**Lecturer:** A voltage $V$ on a tip lifts the surface of a ferroelectric by $w$. We want $w/V$ in terms of the material coefficients. The crystal fills $z>0$, with $z$ pointing into it. Its polarisation lies along $+z$, which is also axis 3. Uplift is $w=-u_z(z=0)$.

The premises are these.

1. Decoupling: the potential $\varphi$ obeys electrostatics without the piezoelectric terms, and the field then acts as a source of strain.
2. The permittivity and piezoelectric tensors are transversely isotropic about $z$, and $\gamma=\sqrt{\varepsilon_{33}/\varepsilon_{11}}$.
3. Elasticity is isotropic, with Poisson ratio $\nu$.
4. The surface is traction-free, so the tip applies no voltage-dependent force.
5. There is no free charge in the crystal, and all fields decay with depth.

**Student:** The field under a tip depends on the tip's shape. How can you start without specifying it?

**Lecturer:** By splitting the surface potential into plane harmonics. Transverse isotropy makes all in-plane directions equivalent, so take $\varphi(x,0)=V_0\cos qx$ with $q>0$. Inside the crystal
$$\varepsilon_{11}\partial_x^2\varphi+\varepsilon_{33}\partial_z^2\varphi=0
\quad\Rightarrow\quad \varphi=V_0\,e^{-qz/\gamma}\cos qx .$$
From $\mathbf E=-\nabla\varphi$,
$$E_z=\frac{q}{\gamma}V_0e^{-qz/\gamma}\cos qx,\qquad E_x=qV_0e^{-qz/\gamma}\sin qx .$$
The strain that this field would produce in a free volume element is
$$\epsilon^0_{xx}=\epsilon^0_{yy}=d_{31}E_z,\quad \epsilon^0_{zz}=d_{33}E_z,\quad 2\epsilon^0_{xz}=d_{15}E_x .$$

**Student:** But the elements are not free. Their neighbours hold them. Don't you have to solve the full elastic problem?

**Lecturer:** Reciprocity gives the surface displacement directly. Let the actual state have strain $\epsilon$ and stress $\sigma=c(\epsilon-\epsilon^0)$, where $c$ is the stiffness tensor. Let an auxiliary state, without piezoelectric strain, have $\sigma^a=c\,\epsilon^a$ and surface traction $\mathbf t^a$. Both stresses are in equilibrium. The actual surface carries no traction, so $\int\sigma:\epsilon^a\,dV=0$. Symmetry of $c$ turns this into $\int\sigma^a:(\epsilon-\epsilon^0)\,dV=0$. The divergence theorem gives $\int\sigma^a:\epsilon\,dV=\int\mathbf t^a\cdot\mathbf u\,dS$, hence
$$\int \mathbf t^a\cdot\mathbf u\,dS=\int\sigma^a:\epsilon^0\,dV .$$
We apply it to one period in $x$ and unit length in $y$. The side faces cancel by periodicity, the end faces do no work because $u_y=0$, and the deep face drops out by decay.

**Student:** Which auxiliary state do you choose?

**Lecturer:** A pressure $p\cos qx$ on the surface, in plane strain. Use the Airy function
$$\Phi=\frac{p}{q^2}(1+qz)e^{-qz}\cos qx ,$$
which is biharmonic, as plane strain requires. Then $\sigma^a_{xx}=\partial_z^2\Phi$, $\sigma^a_{zz}=\partial_x^2\Phi$ and $\sigma^a_{xz}=-\partial_x\partial_z\Phi$ give
$$\begin{aligned}
\sigma^a_{zz}&=-p(1+qz)e^{-qz}\cos qx,\\
\sigma^a_{xx}&=-p(1-qz)e^{-qz}\cos qx,\\
\sigma^a_{xz}&=-p\,qz\,e^{-qz}\sin qx,\\
\sigma^a_{yy}&=\nu(\sigma^a_{xx}+\sigma^a_{zz})=-2\nu p\,e^{-qz}\cos qx .
\end{aligned}$$
At $z=0$ the shear vanishes and the traction is $p\cos qx$ along $+z$.

By translation and mirror symmetry, $u_z(x,0)=-w_0\cos qx$. Averages of $\cos^2qx$ and $\sin^2qx$ over a period are both $1/2$, so this factor and $p$ cancel from the reciprocity relation:
$$\frac{w_0}{V_0}=\int_0^\infty\! e^{-qz(1+1/\gamma)}\left\{\frac q\gamma\big[d_{33}(1+qz)+d_{31}(1-qz+2\nu)\big]+d_{15}\,q^2z\right\}dz .$$

**Student:** There is still a $q$ in it. Doesn't each harmonic respond differently?

**Lecturer:** Substitute $\zeta=qz$ and $q$ disappears. With $s=\gamma/(1+\gamma)$, the two integrals needed are
$$\int_0^\infty e^{-\zeta/s}d\zeta=s,\qquad \int_0^\infty \zeta e^{-\zeta/s}d\zeta=s^2 .$$
The three coefficients follow:
$$\begin{aligned}
d_{33}:&\quad \frac{s+s^2}{\gamma}=\frac{1+2\gamma}{(1+\gamma)^2},\\
d_{31}:&\quad \frac{(1+2\nu)s-s^2}{\gamma}=\frac{1+2\nu(1+\gamma)}{(1+\gamma)^2},\\
d_{15}:&\quad s^2=\frac{\gamma^2}{(1+\gamma)^2}.
\end{aligned}$$
Every harmonic is multiplied by the same number $C$, so their sum is too: $w(x,y)=C\,\varphi(x,y,0)$. At the contact point $\varphi=V$, and therefore
$$\boxed{\;\frac wV=C=\frac{(1+2\gamma)d_{33}+[1+2\nu(1+\gamma)]d_{31}+\gamma^2d_{15}}{(1+\gamma)^2}\;}$$
The tip shape has dropped out. For polarisation along $-z$, all three $d$ coefficients change sign in the fixed axes, and so does $w$.

**Student:** Then why would a 180-degree wall look broad? Should the signal not switch within the wall's own width?

**Lecturer:** The crystal is no longer uniform in the plane, so the harmonic argument stops there. Reciprocity still works. Put the tip at the origin and a sharp wall at $x=-a$, with $a>0$. Permittivity and elasticity are the same on both sides, while the $d$ coefficients reverse. If $VM(a)$ is the uplift contributed by the region $x<-a$ in a uniform crystal, reversing that region gives
$$w(a)=V\,[C-2M(a)] .$$

Now a tip model is needed. Take a point charge at height $h$ above the surface, normalised to potential $V$ at the origin. With $r^2=x^2+y^2$,
$$\varphi=\frac{Vh}{\sqrt{r^2+(z/\gamma+h)^2}} .$$
The auxiliary state is now Boussinesq's solution for a unit point force along $+z$ at the origin. With $R^2=r^2+z^2$,
$$\begin{aligned}
\sigma_{zz}&=-\frac{3z^3}{2\pi R^5},\qquad \sigma_{rz}=-\frac{3rz^2}{2\pi R^5},\\
\sigma_{rr}+\sigma_{\theta\theta}&=\frac{1}{2\pi}\left[\frac{(1-2\nu)z}{R^3}-\frac{3r^2z}{R^5}\right].
\end{aligned}$$
Reciprocity gives the uplift as $-\int\sigma:\epsilon^0\,dV$. This stress scales as length$^{-2}$, the field is $V/h$ times a function of position over $h$, and the volume element supplies length$^3$. Hence $M$ depends on $a$ and $h$ through $a/h$ alone. For a sharp wall, the width of the profile is proportional to $h$.

**Student:** And the tails? Why not an exponential?

**Lecturer:** For $a\gg h$ the reversed region sees the far field
$$E_z=\frac{Vh\,z/\gamma^2}{(r^2+z^2/\gamma^2)^{3/2}},\qquad E_r=\frac{Vh\,r}{(r^2+z^2/\gamma^2)^{3/2}} .$$
Stress times field then falls as $R^{-4}$. Let $\beta$ be the angle below the surface and $\alpha$ the azimuth from the wall normal. Along each direction the region begins at $R=a/(\cos\beta\cos\alpha)$, so
$$\int R^{-4}R^2\,dR=\frac{\cos\beta\cos\alpha}{a} .$$
The solid angle is $\cos\beta\,d\beta\,d\alpha$, and $\int_{-\pi/2}^{\pi/2}\cos\alpha\,d\alpha=2$. Inserting stress and field gives $M\to Kh/a$, where
$$K=\frac1\pi\int_0^{\pi/2}\!\frac{\sin^2\!\beta\cos^2\!\beta}{Q^{3/2}}\left[\frac{3d_{33}\sin^2\!\beta+d_{31}(3\cos^2\!\beta-1+2\nu)}{\gamma^2}+3d_{15}\cos^2\!\beta\right]d\beta$$
and $Q=\cos^2\beta+\gamma^{-2}\sin^2\beta$. To leading order,
$$\frac{w(a)}V=C-\frac{2Kh}{a} .$$
For $K\neq0$ this is a $1/a$ tail.

**Student:** You made the wall infinitely sharp. Didn't you remove its width by hand?

**Lecturer:** Put it back. Let the $d$ coefficients change linearly across $-\delta<x+a<\delta$. This ramp is the average of sharp walls shifted by $\xi$ between $-\delta$ and $\delta$, so by linearity the signal is the same average of sharp-wall signals. Those are continuous functions of $a/h$. As $\delta/h\to0$, the average returns the sharp-wall profile, whose width is set by $h$. In the tail, with $a>\delta$,
$$\frac1{2\delta}\int_{-\delta}^{\delta}\frac{d\xi}{a-\xi}=\frac1{2\delta}\ln\frac{a+\delta}{a-\delta}=\frac1a\left(1+\frac{\delta^2}{3a^2}+\dots\right).$$
The coefficient of $1/a$ does not contain $\delta$.

**Student:** Give me numbers for a c-domain of BaTiO₃.

**Lecturer:** I'll use a model c-domain for it, with every parameter assumed: $\gamma=$ 0.2, $\nu=$ 0.3, $d_{33}=$ 90 pm/V, $d_{31}=$ −30 pm/V and $d_{15}=$ 500 pm/V. The pieces of $C$ are:

| Coefficient | Weight | Contribution (pm/V) |
|---|---|---|
| $d_{33}$ | 0.972 | 87.5 |
| $d_{31}$ | 1.19 | −35.8 |
| $d_{15}$ | 0.0278 | 13.9 |

Their sum is $w/V=$ 65.6 pm/V, which is less than the model's $d_{33}$.

The sum of the three weighted coefficients in $C$ is plotted here against $\gamma$, with $\nu=$ 0.3, $d_{33}=$ 90 pm/V, $d_{31}=$ −30 pm/V and $d_{15}=$ 500 pm/V held fixed. As $\gamma$ grows, the $d_{15}$ contribution goes from the smallest in magnitude to the largest, and it carries the total from below $d_{33}$ to well above it.

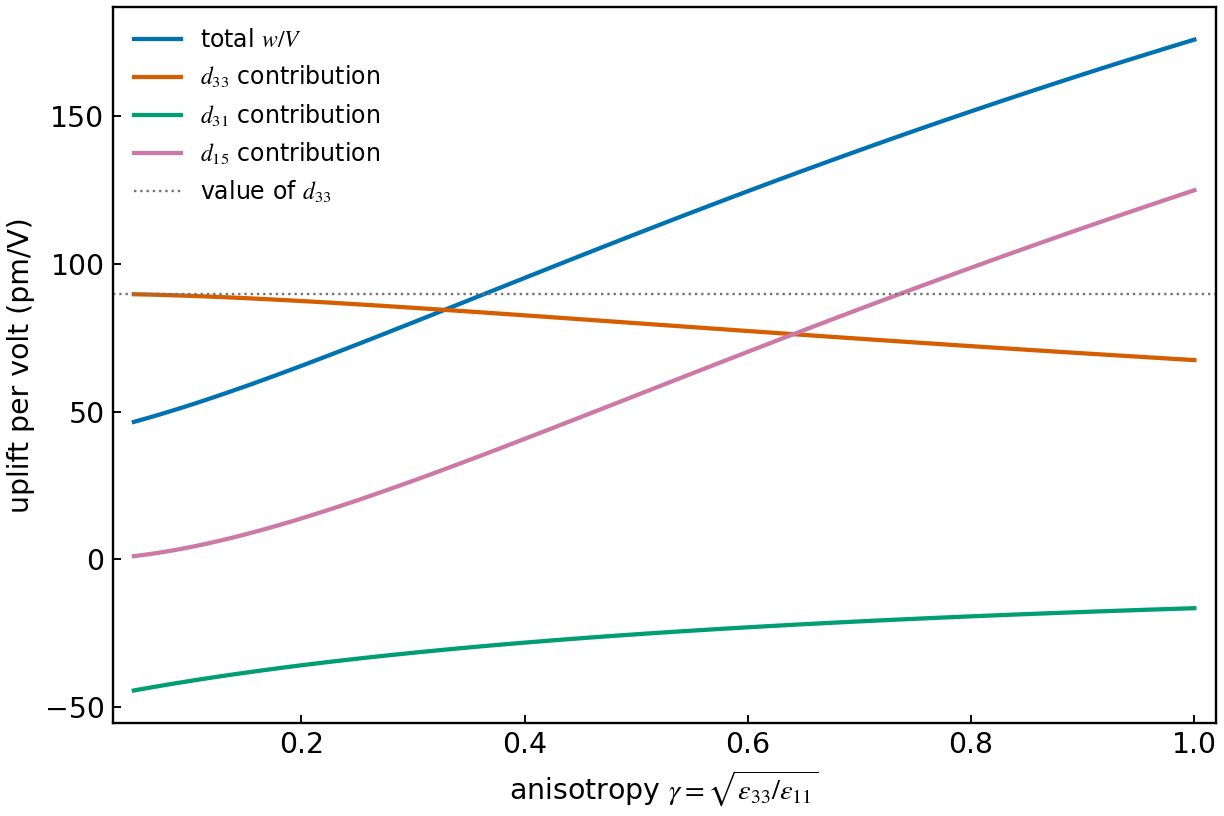

For the wall, assume a sharp one, with $h=$ 10 nm and the tip 200 nm away. Then $K=$ 3.94 pm/V, and the tail term $2Kh/a$ lowers the signal by 0.394 pm/V, to 65.16 pm/V.